Generalised Kohn theorem for a parabolic dot: response of the far-infrared lines

STATEMENT

N electrons of charge −e and equal mass m move in a plane, in the potential ½mω₀²r² and a perpendicular field B > 0 along +z. Their interaction depends on the differences of their positions alone. With ωc = eB/m and Ω = √(ω₀² + ωc²/4), a uniform oscillating in-plane electric field causes, to first order in its amplitude, absorption at two photon energies:

ħω₊ = ħ(Ω + ωc/2), ħω₋ = ħ(Ω − ωc/2).

Neither depends on N or on the interaction. They satisfy

ω₊ − ω₋ = ωc, ω₊ω₋ = ω₀², ½(ω₊ + ω₋) = Ω. (1)

For linear polarisation along x and the ground state |0⟩, let S± be the sum of |⟨f|X|0⟩|² over the final states f of one line, with X = Σxⱼ. Then

S₊ = S₋ = ¼Nħ/(mΩ). (2)

PROOF

Let πⱼ = pⱼ + eA(rⱼ), so that [πx, πy] = −iħeB for each electron. The Hamiltonian is

H = Σ(½πⱼ²/m + ½mω₀²rⱼ²) + Σ u(rᵢ − rⱼ),

where the last sum runs over pairs. Define Z = Σ(xⱼ + iyⱼ) and Π = Σ(πxⱼ + iπyⱼ). A common displacement leaves every rᵢ − rⱼ unchanged, so the interaction commutes with Π; it also commutes with Z. The remaining terms give

[H, Z] = −iħΠ/m, [H, Π] = ħωcΠ + iħmω₀²Z.

Put Q₊ = Π + imω₋Z and Q₋ = Π − imω₊Z. By (1),

[H, Q₊] = ħω₊Q₊, [H, Q₋] = −ħω₋Q₋.

Between eigenstates i and f, the first relation reads (E_f − E_i − ħω₊)⟨f|Q₊|i⟩ = 0. Hence Q₊ raises the energy by ħω₊; likewise Q₋ lowers it by ħω₋. The adjoints do the reverse.

The electric field couples through eE(t)·Σrⱼ, which is a combination of Z and Z†. Since Z = (Q₊ − Q₋)/(2imΩ), every first-order transition changes the energy by ±ħω₊ or ±ħω₋. Absorption takes the positive values.

For the strengths, Q₊† and Q₋ annihilate |0⟩, because no state lies lower. The commutators [Q₊†, Q₊] = [Q₋, Q₋†] = 4NħmΩ then give Z|0⟩ and Z†|0⟩ the squared norm Nħ/(mΩ) each. With X = (Z + Z†)/2, result (2) follows.

QUESTION OF RESPONSE

A model silicon inversion-layer dot array at 5 T consists of identical, uncoupled dots that meet the premises above. The assumed mass is 0.2 free-electron masses and the assumed confinement energy ħω₀ is 4 meV. The lines lie at ħω₊ = 5.70 meV and ħω₋ = 2.81 meV.

How do they respond when one condition changes: (a) the field rises to 6 T; (b) the curvature k = mω₀² is multiplied by 1.2; (c) the mass is multiplied by 1.1 at fixed k; (d) the interaction is halved at every separation; (e) N is doubled? In (a), (d) and (e), m and ω₀ stay fixed; in (b), m stays fixed.

ANSWER BY REASONING

(a) The difference in (1) grows while the product stays fixed. The upper line rises and the lower one falls. To first order they share the widening in the ratio ω₊ : ω₋, so δω± = ±½ω±δωc/Ω. The upper line moves further.

The two lines start together at ħω₀ and separate as the field grows, the upper one rising faster than the lower one falls. Plotted are the photon energies ħω₊ and ħω₋ against B, with the mass fixed at 0.2 free-electron masses and ħω₀ at 4 meV; the vertical lines mark the change from 5 T to 6 T.

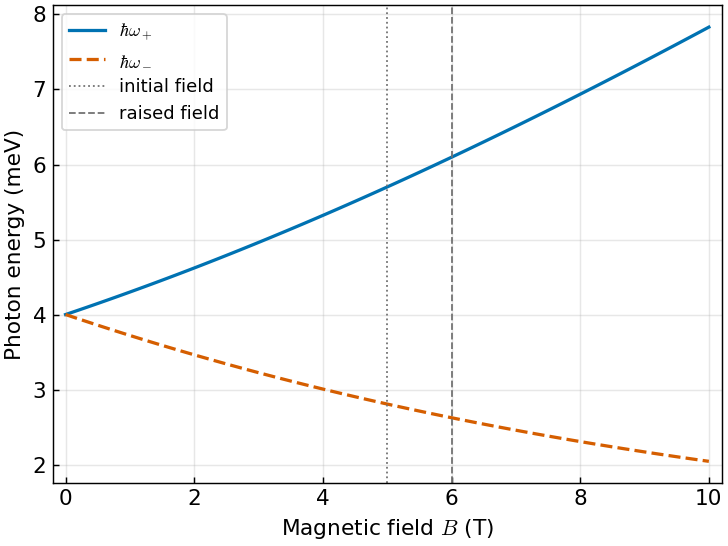

(b) The product grows while the difference stays fixed. Both lines rise by the same amount, to first order ½δ(ω₀²)/Ω.

(c) Both ωc and ω₀² vary as 1/m. Adding their effects gives dω±/dm = −½ω±²/(mΩ). Both lines fall, the upper one by more.

(d) The interaction is absent from ω±, so neither line shifts.

(e) N is absent from ω±, so neither line shifts. By (2), both strengths double.

ANSWER BY CALCULATION

The first-order estimates use the slopes above; the full shifts use the formulas for ω± before and after the change.

(a) Upper line: estimated rise 0.388 meV, full rise 0.396 meV.
Lower line: estimated fall 0.191 meV, full fall 0.182 meV.

(b) Each line: estimated rise 0.376 meV, full rise 0.361 meV.

(c) Upper line: estimated fall 0.382 meV, full fall 0.351 meV.
Lower line: estimated fall 0.0926 meV, full fall 0.0878 meV.

(d) Take the compiled static dielectric constant of silicon, 11.7 (300 K; Ioffe Institute), as the model's constant. At an assumed separation of 20 nm, the Coulomb energy of a pair is 6.15 meV, more than either photon energy. Halving it to 3.08 meV shifts the lines by zero.

(e) The shift is zero, and S₊ and S₋ each double.